Landau-Lifshitz and Gilbert equations: one motion, two sets of constants

Statement and conventions

The magnetisation of a free layer is described by its direction m, a vector of length 1 that is the same throughout the layer. A dot marks the time derivative, so ṁ = dm/dt. The effective field B is in tesla, and the constant γ > 0 is in rad/(s T). The sign convention is that an undamped moment obeys ṁ = −γ m×B. It then turns counterclockwise about B for a viewer towards whom B points.

The Gilbert equation is

(1)  ṁ = −γ m×B + α m×ṁ,

with a dimensionless damping constant α ≥ 0. The Landau-Lifshitz equation is

(2)  ṁ = −γ_L m×B − λ m×(m×B),

with a precession constant γ_L and a damping constant λ, both in rad/(s T).

The result has two parts.

(a) Equation (1) with constants γ and α is identical to equation (2) with

(3)  γ_L = γ/(1 + α²),  λ = αγ/(1 + α²).

(b) Let B be fixed along one axis, with magnitude B₀ > 0, so that m precesses on a circular cone. The relaxation rate of the cone is λB₀. For fixed γ and B₀ it is largest at α = 1, where it equals γB₀/2.

The relaxation rate is defined here as the rate at which tan(θ/2) decays, where θ is the angle between m and B. To first order in θ it is the decay rate of θ itself.

In part (a), B may depend on m and on time. The premise is that B does not contain ṁ.

Derivation 1: vector algebra

Step 1. The length of m is conserved. Take the scalar product of (1) with m. Both terms on the right are perpendicular to m, so m·ṁ = 0.

Step 2. Take the cross product of m with (1):

m×ṁ = −γ m×(m×B) + α m×(m×ṁ).

The rule a×(b×c) = b(a·c) − c(a·b) gives

m×(m×ṁ) = m(m·ṁ) − ṁ(m·m) = −ṁ,

because m·ṁ = 0 and m·m = 1. Hence

(4)  m×ṁ = −γ m×(m×B) − αṁ.

Step 3. Insert (4) into the last term of (1):

ṁ = −γ m×B − αγ m×(m×B) − α²ṁ.

Collect ṁ on the left and divide by 1 + α²:

ṁ = −[γ/(1 + α²)] m×B − [αγ/(1 + α²)] m×(m×B).

This is (2) with the constants (3). Every solution of the Gilbert equation therefore solves this Landau-Lifshitz equation.

Step 4. The converse is needed for identity. Start from (2) with the constants (3). Its right side is perpendicular to m, so the length of m is again conserved. The same rule for double cross products gives m×[m×(m×B)] = −m×B. The cross product of m with (2) is then

m×ṁ = −γ_L m×(m×B) + λ m×B.

Subtract α times this from (2):

ṁ − α m×ṁ = −(γ_L + αλ) m×B + (αγ_L − λ) m×(m×B).

From (3), αγ_L − λ = 0 and γ_L + αλ = γ(1 + α²)/(1 + α²) = γ. What remains is ṁ − α m×ṁ = −γ m×B, which is (1). The two equations have the same solutions, and part (a) is proved.

The constants are also unique. Where m is not parallel to B, the vectors m×B and m×(m×B) are nonzero and perpendicular to each other. A given ṁ then fixes both coefficients.

Step 5. For part (b), let B = B₀e_z, where e_z is the unit vector along z. The components of the two torques follow from

m×B = B₀(m_y, −m_x, 0),
−m×(m×B) = B₀(e_z − m_z m).

The first torque turns the transverse part (m_x, m_y) at the angular rate γ_L B₀. The transverse part of the second is −B₀m_z(m_x, m_y), which points along the radius and leaves the azimuth unchanged. The z component of (2) is

dm_z/dt = λB₀(1 − m_z²).

With m_z = cos θ this becomes dθ/dt = −λB₀ sin θ. Since the derivative of ln tan(θ/2) with respect to θ is 1/sin θ,

d/dt ln tan(θ/2) = −λB₀,

(5)  tan(θ/2) = tan(θ₀/2) exp(−λB₀t),

where θ₀ is the angle at t = 0 and lies strictly between 0 and π. The relaxation rate is λB₀ for every such starting angle.

Step 6. Hold γ and B₀ fixed and vary α. The derivative of α/(1 + α²) is (1 − α²)/(1 + α²)². It is positive for α < 1, zero at α = 1 and negative for α > 1. The rate therefore has its one maximum at α = 1. There α/(1 + α²) = 1/2, so the peak rate is γB₀/2.

The relaxation rate λB₀ rises to a peak and falls again as α grows, whereas the angular precession rate γ_L B₀ only falls. The figure shows both rates divided by γB₀, with γ and B₀ held fixed and α on a logarithmic axis. The curves cross at α = 1, exactly where the relaxation rate is largest.

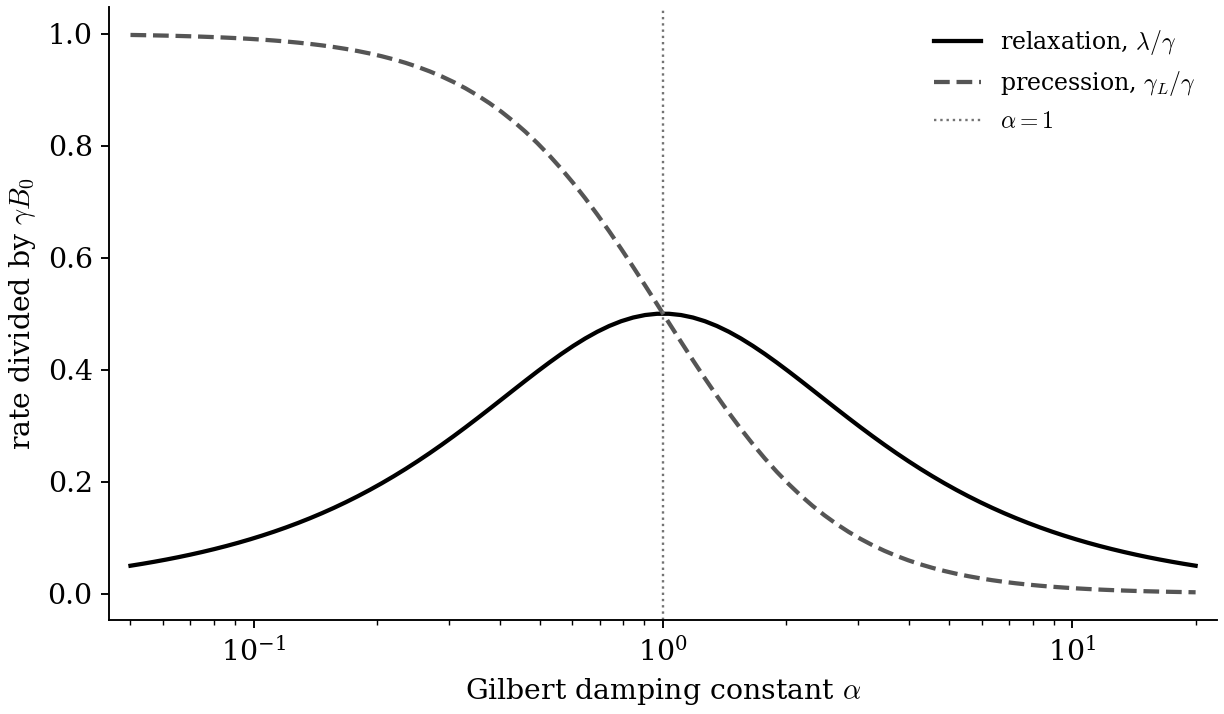

Derivation 2: one complex coordinate

This route starts again from (1) and (2). It replaces the three components of m by a single complex number, and the damping becomes a division.

Step 1. Let θ and φ be the polar and azimuthal angles of m about a chosen axis, with 0 < θ < π. Define

w = tan(θ/2) e^{iφ}.

The unit vectors e_θ and e_φ point towards increasing θ and φ, and m×e_θ = e_φ, m×e_φ = −e_θ. Any velocity of m has the form ṁ = p e_θ + q e_φ, with p = dθ/dt and q = sin θ dφ/dt.

Step 2. Translate velocities. The logarithmic derivative of w is

ẇ/w = (dθ/dt)/sin θ + i dφ/dt = (p + iq)/sin θ.

So each tangent vector v = p e_θ + q e_φ has the complex image

D(v) = w(p + iq)/sin θ,

and D(ṁ) = ẇ. The map D is linear for real factors. It can also be inverted, because w/sin θ is finite and nonzero.

Step 3. Translate the cross product. Since m×v = −q e_θ + p e_φ,

D(m×v) = w(−q + ip)/sin θ = i D(v).

In this coordinate, the operation "m×" on a tangent vector is multiplication by i.

Step 4. Translate the field. Split B into a part along m and a tangent part B_t = B − m(m·B). The part along m drops out of m×B, so m×B = m×B_t. Write f = D(B_t). Then m×B has the image if, and m×(m×B) has the image i²f = −f.

Step 5. Translate both equations of motion. The Gilbert equation (1) becomes

ẇ = −iγf + iαẇ, or (1 − iα)ẇ = −iγf.

The Landau-Lifshitz equation (2) becomes

ẇ = (−iγ_L + λ)f = −i(γ_L + iλ)f.

For real α the number 1 − iα is nonzero, so the Gilbert form can be solved for ẇ:

ẇ = −i[γ/(1 − iα)]f.

The two equations agree for every f precisely when

(6)  γ_L + iλ = γ/(1 − iα) = γ(1 + iα)/(1 + α²).

The real part gives γ_L = γ/(1 + α²), and the imaginary part gives λ = αγ/(1 + α²). Each step can be reversed, so this proves the identity in both directions. If m lies on the chosen polar axis, the axis is turned and the argument is repeated. Equations (1) and (2) are vector equations and do not depend on that choice. Part (a) is proved again.

Step 6. For part (b), put the polar axis along B = B₀e_z. The tangent part of the field is B_t = −B₀ sin θ e_θ, so f = −B₀w. The equation of motion is linear for any cone angle:

(7)  ẇ = (iγ_L − λ)B₀w.

Its solution is w = w₀ exp[(iγ_L − λ)B₀t]. The modulus tan(θ/2) decays at the rate λB₀, and the phase φ advances at the rate γ_L B₀.

Step 7. The maximum follows from geometry. Let X = γ_L/γ = 1/(1 + α²) and Y = λ/γ = α/(1 + α²). Then

X² + Y² = (1 + α²)/(1 + α²)² = X,

which is the circle (X − 1/2)² + Y² = 1/4. As α runs from 0 upwards, the point (X, Y) starts at (1, 0) and follows the upper half of the circle towards (0, 0). The highest point of the circle is (1/2, 1/2), and X = 1/2 requires α = 1. The greatest relaxation rate at fixed γ and B₀ is therefore γB₀/2. Part (b) is proved again.

What each route assumes

Both routes share these premises:
- m has length 1 and moves differentiably in three dimensions.
- α is a real scalar. For part (a) it may vary in time, because no step differentiates it. For part (b) it is constant.
- B does not contain ṁ.
- For part (b), B is fixed in direction and magnitude.

For part (a), Derivation 1 uses no coordinates. It rests on m·ṁ = 0 and m·m = 1, which together turn m×(m×ṁ) into −ṁ. If the vector had length ℓ instead of 1 in equation (1), this step would give −ℓ²ṁ, and the divisor would be 1 + α²ℓ². The constants (3) therefore belong to the normalised vector m. The converse is a separate calculation in this route.

Derivation 2 uses a polar axis and excludes its two ends, an exclusion that is lifted by turning the axis. It also uses the orientation in which m×e_θ = e_φ. With the opposite orientation, i would be replaced by −i throughout. The converse needs no separate calculation, because D can be inverted and 1 − iα is nonzero.

Neither route assumes that B comes from an energy, that the cone is narrow or that α is small.

A check by hand

Take the instant at which m points along x and B = B₀e_z. Then m×B = −B₀e_y and m×(m×B) = −B₀e_z. Equation (2) gives

ṁ = γ_L B₀e_y + λB₀e_z.

From this, m×ṁ = γ_L B₀e_z − λB₀e_y. The right side of the Gilbert equation is then

(γ − αλ)B₀e_y + αγ_L B₀e_z.

With (3), γ − αλ = γ(1 + α² − α²)/(1 + α²) = γ_L, and αγ_L = λ. Both components agree. The y component shows why the precession slows down: the Gilbert damping torque has a part that opposes the precession.

Why the relaxation rate has a peak

Let the layer have the energy density e(m), with no explicit time dependence, and the saturation magnetisation M_s. The effective field is B = −(1/M_s)∂e/∂m, so de/dt = −M_s B·ṁ. Equation (2) gives

B·ṁ = λ|m×B|².

In (1), written as ṁ − α m×ṁ = −γ m×B, the two terms on the left are perpendicular and |m×ṁ| = |ṁ|. Squaring yields

(8)  (1 + α²)|ṁ|² = γ²|m×B|².

Combining the two results,

(9)  −de/dt = M_s(α/γ)|ṁ|².

The rate of energy loss per volume is M_s times the product of a friction factor α/γ and the squared speed |ṁ|². At fixed γ, fixed field and fixed m, raising α increases the friction factor and lowers the squared speed as 1/(1 + α²). Their product is proportional to α/(1 + α²), which peaks at α = 1.

The peak depends on what is held fixed. If γ_L is held fixed instead of γ, then λ = αγ_L, and the rate αγ_L B₀ grows without a maximum.

Worked example: a model Co/Pt free layer

Consider a model perpendicular free layer of the Co/Pt multilayer kind. Its parameters are assumed: α = 0.2, a g-factor of 2, an effective anisotropy field B_K = 0.4 T along the film normal z, and an applied field B_a = 0.1 T along +z. The numbers below belong to this model.

The energy density is e = −M_s B_a m_z − (1/2)M_s B_K m_z², so the effective field is (B_a + B_K m_z)e_z. It lies along the z axis at every moment, and (7) holds with B₀ replaced by B_a + B_K m_z. Near the +z direction, 1 − m_z = 2|w|²/(1 + |w|²) is of second order in w. To first order in w the field is therefore constant, with B₀ = B_a + B_K = 0.500 T.

Gilbert constant. With the Bohr magneton μ_B and the reduced Planck constant ħ, γ = gμ_B/ħ = 176 rad/(ns T).

Landau-Lifshitz constants. From (3), γ_L = 169 rad/(ns T) and λ = 33.8 rad/(ns T).

Precession. The frequency is γ_L B₀/(2π) = 13.5 GHz.

Relaxation. The rate is λB₀ = 16.9 per ns, which corresponds to a decay time of 59.1 ps. The cone angle shrinks by a factor of ten in 136 ps.

Distance from the peak. The ratio of the rate to its peak value γB₀/2 is 2α/(1 + α²) = 0.385.

Three values of α at the same γ and B₀ show both sides of the peak:

α = 0.2: γ_L/γ = 0.962, λ/γ = 0.192, decay time 59.1 ps.
α = 1: γ_L/γ = 1/2, λ/γ = 1/2, decay time 22.7 ps.
α = 5: γ_L/γ = 0.0385, λ/γ = 0.192, decay time 59.1 ps.

The first and last lines have equal decay times because α/(1 + α²) is unchanged when α is replaced by 1/α. Their precession frequencies differ by the factor α².

Moving constants between simulators

Suppose a simulator uses (2), and a user enters γ for γ_L and αγ for λ. Both entries are then too large by the factor 1 + α². In the model layer the computed frequency and relaxation rate are each too high by 4 percent.

The ratio of the relaxation rate to the angular precession rate does not reveal this mistake. It is λ/γ_L = α for both the correct and the incorrect entries. In one full turn tan(θ/2) shrinks by the factor exp(−2πα), here 0.285, in either case. An absolute frequency or an absolute decay time does reveal it.

For the reverse conversion, (3) gives

(10)  α = λ/γ_L,  γ = γ_L + λ²/γ_L.

Adding a spin torque

Let a current add the damping-like torque −γs m×(m×p) to the right side of the Gilbert equation. Here p is a fixed unit vector and s is a strength in tesla, which may have either sign. The torque equals −γ m×(s m×p), so it is included by replacing B with B + s m×p. The added field depends on m but not on ṁ, and the equivalence applies.

Insert this field into (2) and use m×[m×(m×p)] = −m×p. The terms added to the Landau-Lifshitz equation are

(11)  −γ_L s m×(m×p) + λs m×p.

A purely damping-like torque in the Gilbert form thus becomes a damping-like torque plus a field-like torque in the Landau-Lifshitz form. The ratio of their coefficients has the magnitude λ/γ_L = α. A simulator based on (2) needs both terms to reproduce the Gilbert motion.

Two exercises with solutions

Exercise 1. A Landau-Lifshitz simulation uses γ_L = 150 rad/(ns T) and λ = 45 rad/(ns T). Find the Gilbert constants.

Solution. Equation (10) gives α = 0.300 and γ = 164 rad/(ns T).

Exercise 2. At fixed γ and B₀, which values of α give half the peak relaxation rate?

Solution. The condition is 2α/(1 + α²) = 1/2, or α² − 4α + 1 = 0. The roots are α = 2 − √3 = 0.268 and α = 2 + √3 = 3.73. Their product is 1, in line with the symmetry between α and 1/α.